# Depletion broadening of an electron-beam deposit

A focused electron beam decomposes adsorbed precursor molecules and leaves a solid deposit. Where the beam consumes adsorbates faster than the gas replaces them, growth at the centre is held back more than growth in the beam's flanks, and the deposit becomes wider than the beam. For a stationary Gaussian electron flux without surface diffusion, the ratio of the two full widths at half maximum is

$$
\varphi=\sqrt{\log_2(2+u)},
$$

where $u$ is the central dissociation rate divided by the replenishment rate of the adsorbate layer. The derivation below also gives the dwell time that the stationary result requires and its consequences for low gas flux.

## Premises and conventions

Let $r$ be the distance from the beam axis in the plane of the substrate. All fluxes and densities are counted per unit area of this plane, and heights are measured perpendicular to it.

1. **Electron flux.** The number of incident electrons per area and time is constant in time and Gaussian in space,
$$
f(r)=f_0\,g(r),\qquad g(r)=e^{-r^2/(2a^2)} .
$$
2. **Adsorption.** One molecular species arrives with a uniform, constant gas flux $J$. It sticks with probability $s$ on a free site and does not stick on an occupied one. The density of sites is $n_0$, and $n(r,t)$ is the density of adsorbed molecules.
3. **Desorption.** An adsorbed molecule leaves thermally at the rate $1/\tau$, with a constant residence time $\tau$.
4. **Dissociation.** An adsorbed molecule is dissociated at the rate $\sigma f(r)$. The constant $\sigma$ is an effective cross-section per incident electron. Each dissociation frees one site and adds the fixed volume $V$ to the deposit at the same $r$.
5. **No lateral transport.** Adsorbates do not diffuse along the surface.
6. **Unchanged conditions during growth.** The quantities $f$, $J$, $s$, $n_0$, $\tau$, $\sigma$ and $V$ keep their values as the deposit grows.

The beam width $B$ is the full width at half maximum of $f$. Setting $g(B/2)=1/2$ gives

$$
B=2a\sqrt{2\ln 2}.
$$

The deposit width $D$ is the full width at half maximum of the height profile, and $\varphi=D/B$.

## Balance of the adsorbate layer

By premises 2 to 5, the adsorbate density at each point obeys

$$
\frac{\partial n}{\partial t}
= sJ\left(1-\frac{n}{n_0}\right)-\frac{n}{\tau}-\sigma f(r)\,n .
$$

The first term counts molecules that land on free sites, the second thermal desorption and the third dissociation. Since no term couples neighbouring points, $r$ enters as a parameter. Collecting the terms proportional to $n$ gives

$$
\frac{\partial n}{\partial t}=sJ-k(r)\,n,\qquad
k(r)=k_r+\sigma f(r),\qquad
k_r=\frac{sJ}{n_0}+\frac1\tau .
$$

The quantity $k_r$ is the replenishment rate. Without the beam, a deviation of $n$ from its equilibrium value decays as $e^{-k_rt}$. Both site filling, through $sJ/n_0$, and desorption, through $1/\tau$, contribute to this relaxation. The equilibrium density without the beam is

$$
n_e=\frac{sJ}{k_r}.
$$

Define the depletion parameter

$$
u=\frac{\sigma f_0}{k_r}
=\frac{\sigma f_0}{sJ/n_0+1/\tau}.
$$

Then $k(r)=k_r[1+u\,g(r)]$. Setting the time derivative to zero gives the stationary density under the beam,

$$
n_s(r)=\frac{sJ}{k(r)}=\frac{n_e}{1+u\,g(r)} .
$$

The linear balance equation with the initial density $n_e$ has the solution

$$
n(r,t)=n_s(r)+\left[n_e-n_s(r)\right]e^{-k(r)t}.
$$

Because $k(r)\ge k_r>0$, the density approaches $n_s(r)$ at every radius.

## Stationary growth profile

The vertical growth rate is the deposited volume per area and time. Once the density is stationary, it equals

$$
R(r)=V\sigma f(r)n_s(r)
=V\,sJ\,\frac{u\,g(r)}{1+u\,g(r)},
$$

where $\sigma f_0n_e=u\,k_rn_e=u\,sJ$ has been used. At the centre $g=1$, so

$$
R(0)=V\,sJ\,\frac{u}{1+u}.
$$

For $u\to\infty$ this rate tends to $V\,sJ$: every molecule that sticks at the centre is then dissociated, and the gas supply sets the growth rate.

Dividing the two expressions gives the normalised profile

$$
\rho(r)=\frac{R(r)}{R(0)}=\frac{(1+u)\,g(r)}{1+u\,g(r)} .
$$

Its derivative with respect to $g$ is

$$
\frac{d\rho}{dg}=\frac{1+u}{(1+u g)^2}>0 .
$$

Since $g$ falls strictly from 1 to 0 with increasing $r$, so does $\rho$. The maximum therefore lies on the axis, and $\rho=1/2$ is reached at one radius.

## From growth rate to deposit height

The deposit height also contains the initial transient, in which the adsorbate layer is still being depleted. By premise 4, the height after a dwell time $t$ is

$$
h(r,t)=V\sigma f(r)\int_0^t n(r,t')\,dt'
=V\sigma f(r)\left[n_s t+(n_e-n_s)\frac{1-e^{-kt}}{k}\right].
$$

The expression for $n_s$ gives $n_e-n_s=u g\,n_s$. Hence

$$
h(r,t)=R(r)\,t\,[1+\varepsilon(r,t)],\qquad
\varepsilon(r,t)=\frac{u g}{1+u g}\,\frac{1-e^{-k(r)t}}{k_rt}.
$$

Both factors of $\varepsilon$ that depend on $r$ increase with $g$. Thus $\varepsilon$ is largest on the axis. Since $ug/(1+ug)<1$ and $1-e^{-kt}<1$, it also satisfies

$$
0<\varepsilon(r,t)<\frac{1}{k_rt}.
$$

The normalised height is

$$
\frac{h(r,t)}{h(0,t)}=\rho(r)\,\frac{1+\varepsilon(r,t)}{1+\varepsilon(0,t)},
$$

and the bounds on $\varepsilon$ give

$$
\frac{1}{1+1/(k_rt)}<\frac{1+\varepsilon(r,t)}{1+\varepsilon(0,t)}\le1 .
$$

Two conclusions follow. First, for $k_rt\to\infty$ the normalised height tends to $\rho(r)$ at every radius. Because $\rho$ is continuous and strictly decreasing, the half-maximum radius of the height tends to that of $\rho$. Second, at finite dwell time the normalised height off the axis lies below $\rho$, so the deposit is narrower than in the stationary limit.

In the opposite limit $t\to0$, $(1-e^{-kt})/(k_rt)$ tends to $1+ug$, so $1+\varepsilon$ tends to $1+ug$. The height then becomes $V\sigma f(r)n_et$, which has the width of the beam. The broadening thus develops as the layer is depleted.

## Width at half maximum

In the stationary limit the half-maximum condition is

$$
\frac{(1+u)\,g_h}{1+u\,g_h}=\frac12 .
$$

Multiplication by $2(1+ug_h)$ gives

$$
2(1+u)g_h=1+u g_h .
$$

Subtracting $ug_h$ from both sides leaves $(2+u)g_h=1$, or

$$
g_h=\frac{1}{2+u}.
$$

The edge of the deposit at half height therefore lies where the electron flux has dropped to the fraction $1/(2+u)$ of its central value, instead of to one half. Inserting the Gaussian gives

$$
e^{-r_h^2/(2a^2)}=\frac1{2+u}
\quad\Longrightarrow\quad
r_h=a\sqrt{2\ln(2+u)} .
$$

With $D=2r_h$ and $B=2a\sqrt{2\ln2}$, the length $a$ cancels:

$$
\boxed{\;\varphi=\frac{D}{B}
=\sqrt{\frac{\ln(2+u)}{\ln2}}
=\sqrt{\log_2(2+u)}\;}
$$

The result holds under premises 1 to 6 in the limit $k_rt\to\infty$. The volume $V$ scales the height and does not enter the width ratio.

## Consequences

**Weak depletion.** At $u=0$ the ratio is 1. Differentiation at this point gives

$$
\varphi=1+\frac{u}{4\ln2}+O(u^2),
$$

so the first broadening is linear in the central dissociation rate.

**Coverage at the deposit edge.** At the half-maximum radius the stationary adsorbate density is

$$
\frac{n_s(r_h)}{n_e}=\frac{1}{1+u/(2+u)}=\frac{2+u}{2(1+u)} .
$$

This fraction falls from 1 at $u=0$ towards $1/2$ as $u\to\infty$. At the centre the corresponding fraction is $1/(1+u)$, which tends to zero. Strong depletion is thus concentrated inside the half-maximum radius.

**Low gas flux.** At fixed beam and surface parameters, $k_r$ increases with $J$. Lowering the gas flux therefore increases $u$ and widens the deposit. Desorption sets a finite limit:

$$
\lim_{J\to0}\varphi=\sqrt{\log_2(2+\sigma f_0\tau)} .
$$

The growth rate vanishes in this limit in proportion to $J$, while the shape of the stationary profile remains defined. If desorption were omitted from $k_r$, then $u=\sigma f_0n_0/(sJ)$ would diverge for $J\to0$, and the predicted width would have no bound.

**Gas flux for a width tolerance.** Solving the boxed result for $u$ gives

$$
u=2^{\varphi^2}-2 .
$$

A prescribed ratio $\varphi_t>1$ is therefore reached at the gas flux

$$
J_t=\frac{n_0}{s}\left[\frac{\sigma f_0}{2^{\varphi_t^2}-2}-\frac1\tau\right],
$$

provided the bracket is positive. A larger flux gives a smaller ratio. If the bracket is zero or negative, the term $1/\tau$ alone makes $k_r$ large enough that every positive gas flux keeps the ratio below $\varphi_t$.

**Focusing at fixed current.** Integrating the electron flux over the plane gives the beam current

$$
I=e f_0\int_0^\infty 2\pi r\,e^{-r^2/(2a^2)}dr=2\pi a^2e f_0,
$$

where $e$ in front of $f_0$ is the elementary charge. Hence

$$
f_0=\frac{4\ln2}{\pi}\,\frac{I}{eB^2} .
$$

Sharper focusing at fixed $I$ raises $u$ and with it the ratio $\varphi$. To find its effect on the width itself, set $y=B^2$ and $u=q/y$, where $q$ does not depend on $B$. Then $D^2=y\log_2(2+q/y)$ and

$$
\frac{d(D^2)}{d(B^2)}=\frac{1}{\ln2}\left[\ln(2+u)-\frac{u}{2+u}\right].
$$

The bracket equals $\ln2$ at $u=0$, and its derivative with respect to $u$ is $u/(2+u)^2\ge0$. The right-hand side is therefore at least 1. A narrower beam still writes a narrower deposit, although the ratio of deposit width to beam width grows.

## Numerical illustration: iron pentacarbonyl at low gas flux

Consider a stationary spot written with iron pentacarbonyl, $\mathrm{Fe(CO)_5}$, as the precursor. The operating conditions are given. The surface parameters are assumed values of a model system, so the widths, rates and heights below are results of that model.

| Quantity | Value | Status |
|---|---:|---|
| Beam current $I$ | 20 pA | given |
| Beam width $B$ | 20 nm | given |
| Gas flux $J$ | 3 × 10¹⁶ $\mathrm{cm^{-2}\,s^{-1}}$ | given |
| Dwell time $t$ | 1 s | given |
| Sticking probability $s$ | 1 | assumed |
| Site density $n_0$ | 3 $\mathrm{nm^{-2}}$ | assumed |
| Residence time $\tau$ | 5 ms | assumed |
| Effective cross-section $\sigma$ | 0.02 $\mathrm{nm^2}$ | assumed |
| Deposited volume per dissociation $V$ | 0.03 $\mathrm{nm^3}$ | assumed |

The current and beam width give a central electron flux of 2.75 × 10⁵ $\mathrm{nm^{-2}\,s^{-1}}$. The central dissociation rate is then $\sigma f_0=$ 5510 $\mathrm{s^{-1}}$.

Site filling contributes 100 $\mathrm{s^{-1}}$ to the replenishment rate and desorption contributes 200 $\mathrm{s^{-1}}$. Their sum is $k_r=$ 300 $\mathrm{s^{-1}}$, so

$$
u=\frac{\sigma f_0}{k_r}
$$

has the value 18.4. Dissociation at the centre is faster than replenishment, and the central adsorbate density falls to 5.16 % of its value without the beam.

The width ratio in the stationary limit is $\varphi=$ 2.09. The beam of 20 nm thus produces a deposit with a full width at half maximum of **41.7 nm**.

For the chosen dwell time, $k_rt=$ 300. Solving the half-maximum condition for the height profile with its initial transient gives a width smaller by 0.050 % than the stationary value. The central height is 8.56 nm.

Lowering the gas flux towards zero would raise the stationary ratio to the desorption limit of 2.21. To reduce the ratio to 1.5 with the same beam, the gas flux must instead be raised to 5.39 × 10¹⁷ $\mathrm{cm^{-2}\,s^{-1}}$, which is 18.0 times the given flux.

The gas flux $J$ is varied in the plot of the stationary width ratio $\varphi$, while the beam current of 20 pA, the beam width of 20 nm and the surface parameters of the table are held fixed. Towards low flux the ratio levels off at the desorption limit of 2.21, whereas the curve that omits desorption from $k_r$ keeps rising. Towards high flux the two curves merge and the deposit width approaches the beam width.

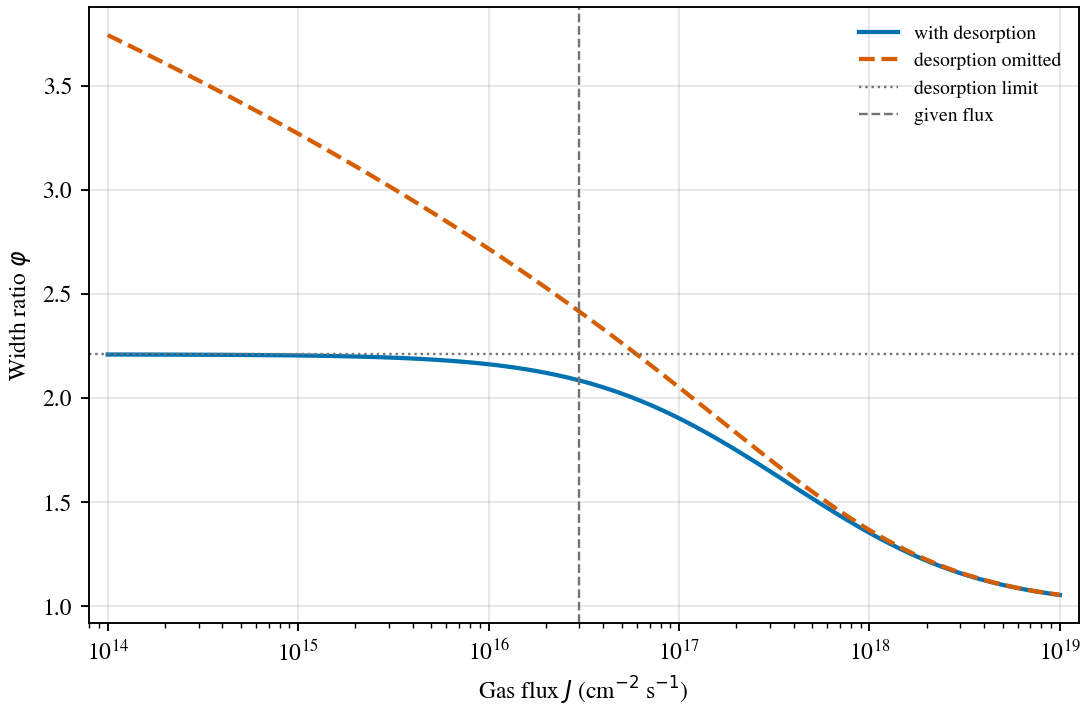

